# How a zone plate responds: predict first, then calculate

## The question

A Fresnel zone plate has rectangular metal zones of thickness 1000 nm, separated by open zones of equal area. X-rays of photon energy 10 keV fall on it. The zones are a model of the tungsten kind: the refractive decrement $\delta$ = 3 × 10⁻⁵ and the absorption index $\beta$ = 2 × 10⁻⁶ are assumed values, so every efficiency below belongs to the model and not to tungsten.

In which direction, and by how much, does the first-order efficiency respond when one condition changes?

1. The zones become 100 nm thicker.
2. The same 100 nm is added to zones that start at 2000 nm.
3. The absorption index doubles, first at 1000 nm and then at 50 nm thickness.
4. The open zones are filled with a second solid, first at 1000 nm and then at 3000 nm thickness.
5. The metal covers a fraction 0.4 of the area instead of one half.

At each stop, cover the lines that follow and commit yourself to a sign and a rough size.

## Building the tool

**Conventions.** A wave travelling along $+z$ varies as $e^{i(kz-\omega\tau)}$, where $\tau$ is time and $k=2\pi/\lambda=E/(\hbar c)$. The refractive index of the metal is $n=1-\delta+i\beta$. Efficiency means the power in one diffraction order divided by the power incident on the plate.

**Premises.** The incident wave is plane and normal to the plate. The zones are thin in the sense that each ray stays within one zone. The paraxial approximation holds, and the plate contains a whole number of zone pairs.

Relative to an open zone, a metal zone of thickness $t$ multiplies the field by

$$q=e^{ik(n-1)t}=a\,e^{-i\varphi},\qquad a=e^{-k\beta t},\qquad \varphi=k\delta t .$$

Here $a$ is the amplitude transmission; the intensity transmission is $a^2$.

For equal areas the zone boundaries lie at $r_j^2=j\lambda f$. Define $u=r^2/(2\lambda f)$. One pair of zones then occupies a unit interval of $u$, and equal intervals of $u$ represent equal areas. Let the metal fill $0<u<w$ in each period, so that $w$ is its area fraction. The transmission is $q$ there and 1 in the rest of the period.

> **Stop and predict.** The transmission is periodic in $u$. Which part of it can feed an order $m\neq0$: the average of $q$ and 1, or their difference?

It is the difference. Write the transmission as $\sum_m c_m e^{-2\pi i m u}$. A constant has no Fourier component with $m\neq0$, so subtracting 1 everywhere leaves

$$c_m=(q-1)\int_0^w e^{2\pi i m u}\,du=(q-1)\,e^{i\pi m w}\,\frac{\sin(\pi m w)}{\pi m}.$$

The phase of the $m$th term is $-2\pi m u=-kr^2/(2f/m)$. For $m>0$ this is a wave converging to a focus at distance $f/m$. The terms are orthogonal over complete periods, so the efficiency of order $m$ is

$$\eta_m=|c_m|^2=\frac{|1-q|^2\sin^2(\pi m w)}{(\pi m)^2}.$$

With $w=1/2$ the sine squared is 1 for odd $m$ and 0 for even $m\neq0$. Expanding $|1-q|^2$ gives, for odd $m$,

$$\boxed{\;\eta_m=\frac{1+e^{-2k\beta t}-2e^{-k\beta t}\cos(k\delta t)}{(m\pi)^2}\;}$$

**Check of the limits.** Opaque zones have $a=0$, so $\eta_1=1/\pi^2$, or 10.1%. Zones without absorption and with $\varphi=\pi$ have $q=-1$, so $\eta_1=4/\pi^2$, or 40.5%.

**Check of the power.** The zero order carries $|1+q|^2/4$. The odd orders of both signs together carry

$$\frac{2|1-q|^2}{\pi^2}\left(1+\frac19+\frac1{25}+\dots\right)=\frac{|1-q|^2}{4},$$

because the series sums to $\pi^2/8$. The total is $(1+a^2)/2$, which is the mean intensity transmission of the open and metal zones.

**A picture for predictions.** In the complex plane, $|1-q|$ is the distance from the point $q$ to the point 1. More phase turns $q$ clockwise about the origin. More absorption pulls $q$ straight towards the origin. A change raises the efficiency when it takes $q$ farther from 1.

**The starting point.** The wavelength is 0.124 nm. At 1000 nm the model has $\varphi$ = 1.52 rad and $a$ = 0.904, which gives $\eta_1$ = 17.5%. Since a quarter turn is 1.57 rad, $q$ sits almost directly below the origin.

## Change 1: thicker zones

> **Stop and predict.** Add 100 nm to zones of 1000 nm. Does the turn or the inward pull win?

**Reasoning.** From its position below the origin, $q$ turns towards $-1$ and so moves away from 1. The inward pull acts against this, but $\beta$ is smaller than $\delta$ by the factor $\rho=\beta/\delta$ = 0.0667. The efficiency should rise. Its slope gives the size:

$$\frac{\partial\eta_1}{\partial t}=\frac{2ka}{\pi^2}\left[\delta\sin\varphi+\beta\cos\varphi-\beta a\right].$$

Multiplied by the added thickness, this predicts a rise of 2.62 percentage points.

**Calculation.** The full formula gives 20.1% at the new thickness, a rise of 2.60 percentage points. The positive phase term in the bracket sets the sign.

## Change 2: the same step from a thicker plate

> **Stop and predict.** Now start at 2000 nm, where $\varphi$ = 3.04 rad is still below $\pi$. Should another 100 nm help?

**Reasoning.** The tempting answer is that efficiency grows until $\varphi=\pi$. Test it with the slope. At $\varphi=\pi$ the phase term vanishes, and

$$\left.\frac{\partial\eta_1}{\partial t}\right|_{\varphi=\pi}=-\frac{2k\beta a(1+a)}{\pi^2}<0 .$$

The efficiency is already falling there, so its maximum comes earlier. To find it, divide the bracket in the slope by $\delta$:

$$g(\varphi)=\sin\varphi+\rho\cos\varphi-\rho e^{-\rho\varphi}=0 .$$

This function starts from $g(0)=0$ with slope $1+\rho^2>0$. While $\sin\varphi+\rho\cos\varphi\ge0$, its second derivative

$$g''=-(\sin\varphi+\rho\cos\varphi)-\rho^3e^{-\rho\varphi}$$

is negative; from there to $\pi$, $g$ itself is negative. Hence there is one zero $\varphi_*$ between 0 and $\pi$, and it is a maximum of $\eta_1$. No later turn can beat it: for $\varphi>\pi$ the efficiency is at most $(1+a)^2/\pi^2$, and $a$ is then smaller than at $\varphi=\pi$, where this bound is reached.

Put $\varphi_*=\pi-\varepsilon$ and expand for small $\rho$. Up to terms of third order in $\rho$,

$$\varepsilon=\rho\left(1+e^{-\pi\rho}\right).$$

This estimate gives $\varepsilon$ = 0.121 rad; the numerical root gives 0.121 rad. The thickness of greatest efficiency is therefore 1987 nm, and the starting thickness already lies beyond it. The prediction is a fall.

For its size, set $\cos\varphi=-1$ at both ends of the step. Then $\eta_1=(1+a)^2/\pi^2$, and the loss of amplitude predicts a fall of 0.302 percentage points.

**Calculation.** The efficiency goes from 33.3% to 33.1%, a fall of 0.240 percentage points. The estimate is too large because the step brings $\varphi$ closer to $\pi$, and that part of the change raises the efficiency.

## Change 3: doubled absorption index

> **Stop and predict.** Keep $\delta$ and $t$ fixed and double $\beta$. Can extra absorption ever increase the efficiency?

**Reasoning.** More absorption moves $q$ inward along a fixed ray. The point of that ray nearest to 1 is the foot of the perpendicular, at $a=\cos\varphi$ when $\cos\varphi>0$. Differentiation says the same:

$$\frac{\partial\eta_1}{\partial a}=\frac{2(a-\cos\varphi)}{\pi^2}.$$

If $a>\cos\varphi$, a smaller $a$ lowers the efficiency. If $a<\cos\varphi$, a smaller $a$ raises it.

At 1000 nm, $\cos\varphi$ = 0.0505, below both the old and the new amplitude. The efficiency must fall. For the size, drop the cosine term: $\eta_1\approx(1+a^2)/\pi^2$. Doubling $\beta$ replaces $a$ by $a^2$, so the predicted fall is $(a^2-a^4)/\pi^2$, or 1.52 percentage points.

**Calculation.** With the cosine retained,

$$\Delta\eta_1=\frac{(a^2-a)(a^2+a-2\cos\varphi)}{\pi^2}.$$

The efficiency falls by 1.43 percentage points to 16.1%.

> **Stop and predict.** Repeat the change with zones of 50 nm. Is the sign the same?

**Reasoning.** For thin zones, $a$ drops linearly with thickness while $\cos\varphi$ drops quadratically. So $a$ is the smaller of the two at first. They become equal again when

$$e^{-\rho\varphi}=\cos\varphi .$$

To leading order in $\rho$ this means $\rho\varphi=\varphi^2/2$, or $\varphi=2\rho$. The numerical root corresponds to a thickness of 87.4 nm. The thin plate lies below it, so absorption should raise its efficiency.

**Calculation.** At 50 nm the efficiency starts at 0.0585%. Doubling $\beta$ raises it by 0.816% of that value. The sign has reversed: for this thin plate, the added amplitude contrast outweighs the reduced contribution of phase.

## Change 4: filled gaps

Fill the open zones to the height of the metal with a model solid of assumed decrement $\delta_f$ = 5 × 10⁻⁶ and assumed absorption index $\beta_f$ = 5 × 10⁻⁸.

> **Stop and predict.** What replaces $\delta$ and $\beta$ in the formula, and does the replacement act alone?

The field behind a gap is now $q_f=e^{-k\beta_f t-ik\delta_f t}$ instead of 1. The difference that feeds the orders becomes $q_f-q=q_f(1-q/q_f)$. Hence

$$\eta_1=\frac{e^{-2k\beta_f t}}{\pi^2}\left[1+\tilde a^2-2\tilde a\cos\tilde\varphi\right],$$

$$\tilde a=e^{-k(\beta-\beta_f)t},\qquad \tilde\varphi=k(\delta-\delta_f)t .$$

The differences of the optical constants replace $\delta$ and $\beta$, and a common absorption factor multiplies the result.

**Reasoning.** The filler reduces the phase difference. At 1000 nm, $\varphi$ drops from 1.52 rad to 1.27 rad, so the relative field turns back towards 1 and the efficiency should fall. At 3000 nm, $\varphi$ = 4.56 rad has overshot $\pi$, and the filler brings it back to 3.80 rad. There the efficiency should rise.

For the size, leave out the filler's absorption and keep the change of phase:

$$\Delta\eta_1\approx\frac{2a}{\pi^2}\left(\cos\varphi-\cos\tilde\varphi\right).$$

This predicts a fall of 4.55 percentage points for the first plate and a rise of 9.56 percentage points for the second.

**Calculation.** With the filler's absorption included, the first plate falls by 4.59 percentage points. The second rises by 9.32 percentage points. One filler, two signs: it takes the phase difference farther from $\pi$ in the first plate and closer to $\pi$ in the second.

Zone thickness $t$ is varied in the plot, for open and for filled gaps of equal area, with the photon energy held at 10 keV and the optical constants at their model values. The two curves cross beyond the maximum for open gaps, which lies at 1987 nm. To the left of the crossing the filler lowers the first-order efficiency, and to the right it raises it.

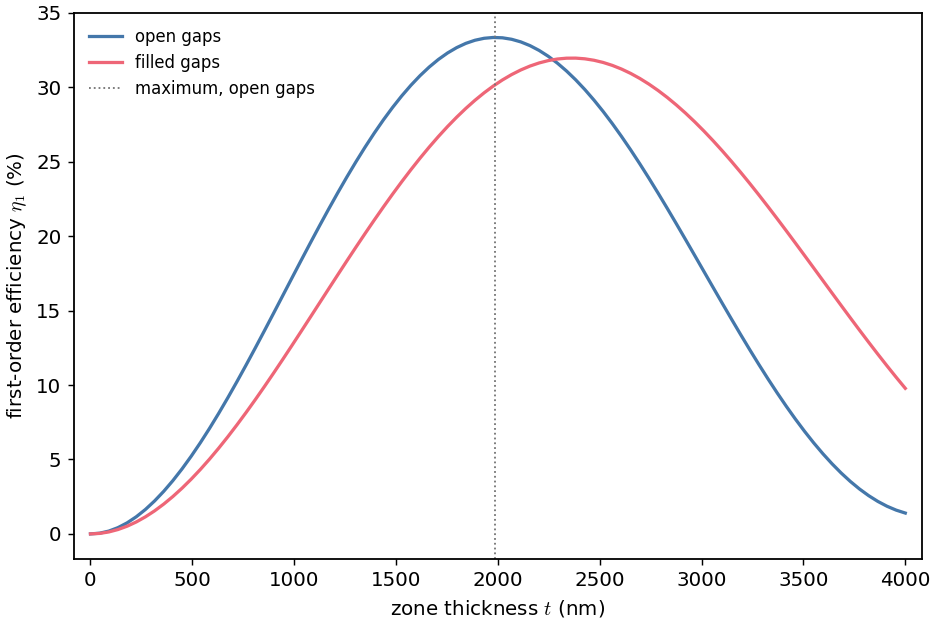

## Change 5: unequal areas

Return to open gaps and 1000 nm. Keep the period in $u$, but let the metal cover a fraction 0.4 of the area.

> **Stop and predict.** Is the loss in first order proportional to the area error? Which order appears that was absent before?

**Reasoning.** Write $w=1/2+\Delta$. The general efficiency contains $\sin^2(\pi w)=\cos^2(\pi\Delta)$ for $m=1$. This has its maximum at $\Delta=0$, so the loss begins quadratically and has the same size for either sign of $\Delta$. For $m=2$ the factor is $\sin^2(2\pi\Delta)$, which is zero for equal areas and positive here.

Let $\eta_1^{(0)}$ be the first-order efficiency at equal areas. To leading order in $\Delta$, the first order loses $\pi^2\Delta^2\eta_1^{(0)}$ and the second order gains the same amount. The predicted size of both changes is 1.73 percentage points.

**Calculation.** The first order falls by 1.67 percentage points, and the second order rises from zero to 1.51%.

> **Stop and predict.** Restore equal areas and use the focus of order 3 instead of order 1. What happens to the efficiency and the focal length?

The numerator of the boxed formula does not contain $m$. The efficiency drops to one ninth, 1.94%, and the focal length drops to $f/3$. A change of thickness or absorption leaves this efficiency ratio as it is.

## The responses together

All efficiencies in this table are for first order.

| Change | Before (%) | After (%) | Deciding cause |
|---|---|---|---|
| Thicker, from 1000 nm | 17.5 | 20.1 | phase turns away from 0 |
| Thicker, from 2000 nm | 33.3 | 33.1 | maximum already passed |
| Doubled $\beta$, 1000 nm | 17.5 | 16.1 | $a>\cos\varphi$ |
| Doubled $\beta$, 50 nm | 0.05848 | 0.05896 | $a<\cos\varphi$ |
| Filled gaps, 1000 nm | 17.5 | 12.9 | phase moves away from $\pi$ |
| Filled gaps, 3000 nm | 17.9 | 27.2 | phase returns towards $\pi$ |
| Metal area fraction 0.4 | 17.5 | 15.8 | Fourier factor below 1 |